DEFICIENCY-ZERO THEOREM: NOTES IN THE MARGIN

Note 1. What is presupposed

A closed or open mixture is homogeneous and is held at fixed temperature and volume. It has m species with concentrations c = (c_1, …, c_m). Every concentration is divided by one fixed reference concentration, and the rate constants absorb the corresponding powers, so that c is dimensionless and each rate is an inverse time.

A complex is the left or right side of a reaction, written as a vector y of non-negative integers: 2X + Z has entries 2 and 1. There are finitely many reactions y → y′, at least one, each with y ≠ y′. Every complex occurs in at least one reaction. With c^y = Π_i c_i^(y_i), mass action gives y → y′ the rate k(y→y′) c^y, where k(y→y′) > 0 is constant. Hence

dc/dt = Σ k(y→y′) c^y (y′ − y),

the sum running over all reactions.

Let n be the number of complexes. Draw the reactions as arrows between complexes. The ℓ connected pieces of this drawing, found with the arrowheads ignored, are the linkage classes. The stoichiometric subspace S is the span of all y′ − y, and s is its dimension. The deficiency is δ = n − ℓ − s.

The network is weakly reversible if for every reaction y → y′ a directed path of reactions leads back from y′ to y. Because dc/dt lies in S, a solution stays in the set c(0) + S. A positive stoichiometric class is the set of all strictly positive points in (c0 + S), for a strictly positive c0. A positive periodic orbit is a non-constant periodic solution with all concentrations positive at all times.

Note 2. What is claimed

Let δ = 0 and let the rate constants have any positive values.

(a) If the network is weakly reversible, each positive stoichiometric class contains exactly one positive steady state. It is complex balanced, meaning that at each complex the total rate of reactions arriving equals the total rate of reactions leaving. It is locally asymptotically stable relative to its class, and there is no positive periodic orbit.

(b) If the network is not weakly reversible, there is neither a positive steady state nor a positive periodic orbit.

Statement (a) does not exclude further steady states on the boundary, where some concentration is zero. For X + Z ⇌ 2X we have n = 2, ℓ = 1, s = 1 and δ = 0, and the boundary point with X = 0 and Z > 0 is steady.

Note 3. Why δ is the dimension of a kernel

Give each complex y its own unit vector ω_y in R^n. Let Δ be the set of vectors z in R^n whose entries sum to zero over each linkage class. These are ℓ independent conditions, so dim Δ = n − ℓ.

The vectors ω_y′ − ω_y of the reactions span Δ. Indeed, two complexes u and v of one linkage class are joined by a chain of reactions, each run forwards or backwards. Adding the corresponding differences with signs telescopes to ω_v − ω_u, and such differences span Δ.

Let Y be the linear map that sends ω_y to y. It sends ω_y′ − ω_y to y′ − y, so it maps Δ onto S. The rank-nullity theorem for Y restricted to Δ gives

dim(ker Y ∩ Δ) = (n − ℓ) − s = δ.

With δ = 0, a vector z in Δ with Yz = 0 is therefore zero.

Note 4. From balance of species to balance of complexes

Suppose c(t) is a positive steady state or a positive periodic orbit. Let T be its period, or any positive time for a steady state. Let J(y→y′) be the average of k(y→y′) c^y over the time T. All these averages are positive. Integrating the rate equation over T gives

Σ J(y→y′)(y′ − y) = [c(T) − c(0)]/T = 0.

The vector z = Σ J(y→y′)(ω_y′ − ω_y) lies in Δ, and the last line says Yz = 0. By Note 3, z = 0. The entry of z at a complex is the average inflow minus the average outflow there. The averaged flows thus balance at each complex. For a steady state the averages are the rates themselves, so each positive steady state is complex balanced.

Note 5. Why balanced positive flows force weak reversibility

Keep the flows J of Note 4 and pick a reaction y → y′. Let U be the set of complexes reachable from y′ along arrows, with y′ included. No arrow leaves U, since its end would also be reachable. Add the balances of all complexes in U. Flows inside U cancel, so the total flow entering U equals the total flow leaving it, which is zero.

If y were outside U, the positive flow J(y→y′) would enter U, a contradiction. So y is in U, and a directed path leads from y′ to y. The reaction was arbitrary, so the network is weakly reversible.

This proves (b): a positive steady state or positive periodic orbit would force the weak reversibility that is absent.

Note 6. A positive balanced vector on the complexes

From here on the network is weakly reversible. Each arrow can then be undone by a directed path, so within a linkage class L any complex can be reached from any other.

Let A_L be the matrix with entry k(y→y′) in row y′ and column y, zero where no such reaction exists, and with diagonal entries that make each column sum zero. For a vector q on L, the entry of A_L q at a complex is inflow minus outflow when the complex y feeds each of its reactions at the rate k(y→y′) q_y.

Take a number λ larger than the modulus of every diagonal entry. The matrix A_L + λI is non-negative, and it is irreducible because L is strongly connected. Its column sums are λ, so the row vector of ones is a positive left eigenvector with eigenvalue λ. By the Perron–Frobenius theorem, λ is the Perron root, and its right eigenvector p is positive and unique up to a factor. Hence the kernel of A_L consists of the multiples of a strictly positive vector p.

Consequently, a positive c is complex balanced if and only if, for each linkage class L, there is a number Λ_L > 0 with c^y = Λ_L p_y for all y in L.

Note 7. Why concentrations can realise that vector

Write x_i = ln c_i and μ_L = ln Λ_L. The condition of Note 6 becomes a linear system,

y·x − μ_L = ln p_y for each y in L and each L,

with unknowns x and μ. A linear system is solvable if its right side is orthogonal to every vector z that annihilates the columns of its coefficient matrix. Here the columns belonging to x require Σ z_y y = 0, that is, Yz = 0. The columns belonging to μ require the entries of z to sum to zero over each L, that is, z in Δ. By Note 3, z = 0. The system is solvable for each right side, whatever the rate constants.

So a positive complex-balanced state c* exists. It is a steady state, because applying Y to the vanishing net flows gives dc/dt = 0. What remains open is whether each class contains one.

Note 8. The full set of positive steady states

By Notes 4 and 6, a positive c is steady if and only if c^y/(c*)^y takes one common value on each linkage class. Taking logarithms, this means that ln(c/c*)·(y′ − y) = 0 for each reaction, where ln(c/c*) has the entries ln(c_i/c*_i). Thus

c is a positive steady state ⇔ ln(c/c*) is orthogonal to S.

Note 9. Why each class contains one

Fix a positive c0. On the closed set P of non-negative points in c0 + S, consider

G(c) = Σ_i [c_i ln(c_i/c*_i) − c_i + c*_i], with 0 ln 0 = 0.

Each term has derivative ln(c_i/c*_i), hence its minimum, zero, at c_i = c*_i, and it grows without bound as c_i → ∞. The points of P with G(c) ≤ G(c0) therefore form a closed, bounded, non-empty set, and the continuous function G attains a minimum on P.

The minimum is not at a point b with some b_i = 0. Move from b towards c0 along b + t(c0 − b), with 0 < t < 1. The slope is

dG/dt = Σ_i (c0_i − b_i) ln{[b_i + t(c0_i − b_i)]/c*_i}.

As t → 0, an index with b_i = 0 contributes c0_i ln(t c0_i/c*_i) → −∞, while the other terms stay bounded. So G falls at first, and b is not a minimum.

The minimiser is thus strictly positive. It can be displaced both ways along each direction in S, so the gradient of G there, ln(c/c*), is orthogonal to S. By Note 8 the minimiser is a steady state.

Note 10. Why each class contains no second one

Let c and d be positive steady states of one class. Then c − d lies in S. By Note 8, ln c − ln d is orthogonal to S. Therefore

Σ_i (c_i − d_i)(ln c_i − ln d_i) = 0.

The logarithm increases strictly, so each term is non-negative and vanishes when c_i = d_i and not otherwise. Hence c = d.

Note 11. Why G decreases

Let c° be the positive steady state of the class, and use c° in place of c* in G. Put μ = ln(c/c°), now a vector over the species, and κ(y→y′) = k(y→y′)(c°)^y. Since c^y = (c°)^y e^(y·μ), the chain rule gives

dG/dt = Σ κ(y→y′) e^(y·μ) (y′·μ − y·μ).

For real p and q, integration by parts yields

e^q − e^p − e^p(q − p) = ∫ from p to q of (q − s)e^s ds.

The right side is positive for q > p. For q < p, exchanging the limits turns it into the integral of (s − q)e^s from q to p, which is positive too. So e^p(q − p) ≤ e^q − e^p, with equality if and only if p = q. Setting p = y·μ and q = y′·μ,

dG/dt ≤ Σ κ(y→y′)[e^(y′·μ) − e^(y·μ)].

Collect the terms with the same exponential. The factor of e^(y·μ) is the inflow minus the outflow at y in the state c°, which is zero by complex balance. Hence dG/dt ≤ 0. Equality requires μ·(y′ − y) = 0 for each reaction, which by Note 8 makes c a steady state, and by Note 10 makes c = c°.

Note 12. What the decrease delivers

Within its class, G is zero at c° and positive elsewhere, and dG/dt is negative at each other positive point. Lyapunov's theorem, applied in the class, gives local asymptotic stability of c°. On a positive periodic orbit G would have to return to its initial value after one period, although it decreases strictly along a non-constant solution. No such orbit exists, and (a) is proved.

Note 13. Stepwise growth of water clusters: the count

The model system is water vapour as a process gas in a closed vessel, with X_r a cluster of r molecules:

2X_1 ⇌ X_2, X_1 + X_2 ⇌ X_3, X_1 + X_3 ⇌ X_4.

The complexes are 2X_1, X_2, X_1 + X_2, X_3, X_1 + X_3 and X_4, so n = 6. They form ℓ = 3 pairs. The reaction vectors are

v_1 = (−2, 1, 0, 0), v_2 = (−1, −1, 1, 0), v_3 = (−1, 0, −1, 1).

Each v_r contains the species X_(r+1), which the earlier vectors lack, so the three are independent and s = 3. Thus δ = 6 − 3 − 3 = 0. The network is reversible, hence weakly reversible, and (a) applies.

If the step X_4 → X_1 + X_3 is deleted, n, ℓ and s are unchanged but weak reversibility is lost, and (b) applies. This agrees with the rate equation for X_4, whose right side is then positive at each positive composition.

Note 14. The steady state in numbers

Let N = 2 × 10¹⁹ cm⁻³ be the number density of water molecules, counted over all clusters. Use N as the reference concentration, so that x_r is the number density of X_r divided by N. The class is fixed by x_1 + 2x_2 + 3x_3 + 4x_4 = 1.

The association constants are assumed to be f_1 = 10⁻¹³, f_2 = 2 × 10⁻¹³ and f_3 = 4 × 10⁻¹³ cm³ s⁻¹. The dissociation constant, common to the three steps, is assumed to be g = 2 × 10⁸ s⁻¹. The net rate of step r is

R_r = f_r N x_1 x_r − g x_(r+1).

One event of step 1 removes two monomers, as v_1 states. Complex balance makes each R_r zero, so with φ_r = f_r N/g,

x_2 = φ_1 x_1², x_3 = φ_1φ_2 x_1³, x_4 = φ_1φ_2φ_3 x_1⁴.

Insertion into the conservation law gives

x_1 + 2φ_1 x_1² + 3φ_1φ_2 x_1³ + 4φ_1φ_2φ_3 x_1⁴ = 1.

The left side rises strictly from 0 at x_1 = 0 and exceeds 1 at x_1 = 1, so there is one positive root, x_1 = 0.9802. The number densities in this model are

monomer: 1.96 × 10¹⁹ cm⁻³
dimer: 1.92 × 10¹⁷ cm⁻³
trimer: 3.77 × 10¹⁵ cm⁻³
tetramer: 1.48 × 10¹⁴ cm⁻³

The plot below shows these four steady-state number densities against the dissociation constant g, with N = 2 × 10¹⁹ cm⁻³ and the association constants f_1, f_2 and f_3 held at the values above. At the assumed g, marked by the vertical line, monomers dominate and clusters are rarer the larger they are. At the left end of the plot this order is reversed, and tetramers are the most numerous.

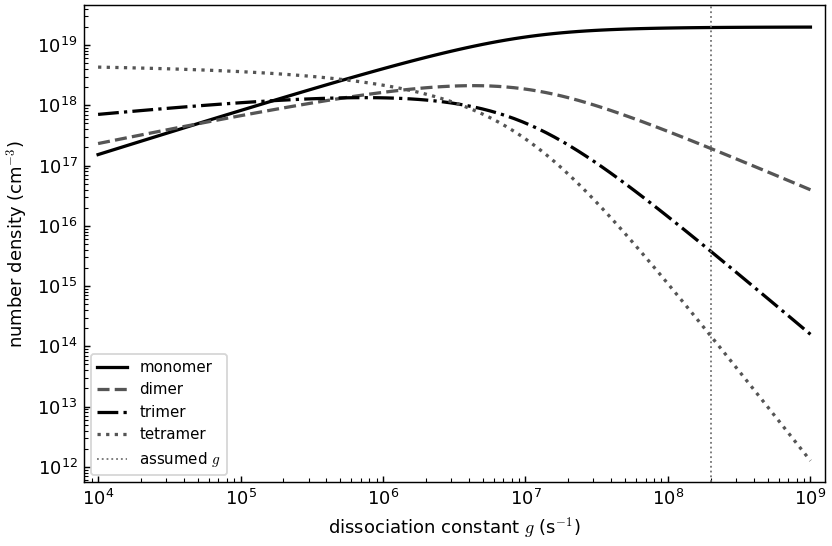

Note 15. The approach to it in numbers

At the steady state the forward and backward rates of step r share the value κ_r = g x_(r+1). At another positive composition let R_r⁺ and R_r⁻ be the forward and backward rates. Their ratio is R_r⁻/R_r⁺ = e^(v_r·μ), so the formula of Note 11 becomes

dG/dt = −Σ_r (R_r⁺ − R_r⁻) ln(R_r⁺/R_r⁻).

Start with a quarter of the molecules in each cluster size, that is, at x_r = 1/(4r). This point belongs to the same class, and there dG/dt = −0.266 per nanosecond, negative as required.

Close to the steady state write the deviation as u = Σ_r w_r v_r, which is possible because u lies in S. To first order μ_i = u_i/x_i, and R_r = R_r⁺(1 − e^(v_r·μ)) reduces to −κ_r v_r·μ, because R_r⁺ equals κ_r at the steady state. Hence dw_r/dt = −κ_r v_r·μ to this order. With w_r = √κ_r z_r this becomes dz/dt = −Bz, where

B_rq = √(κ_r κ_q) Σ_i (v_r)_i (v_q)_i / x_i.

B is symmetric. Moreover, zᵀBz = Σ_i (Σ_r √κ_r z_r (v_r)_i)²/x_i, which is positive for z ≠ 0 because the v_r are independent. So all three eigenvalues of B are positive, and each mode decays exponentially. The smallest eigenvalue is 0.158 per nanosecond. Its inverse, 6.34 ns, is the longest relaxation time of the linearised model, and the steady state found in Note 14 is the one to which such small deviations within the class return.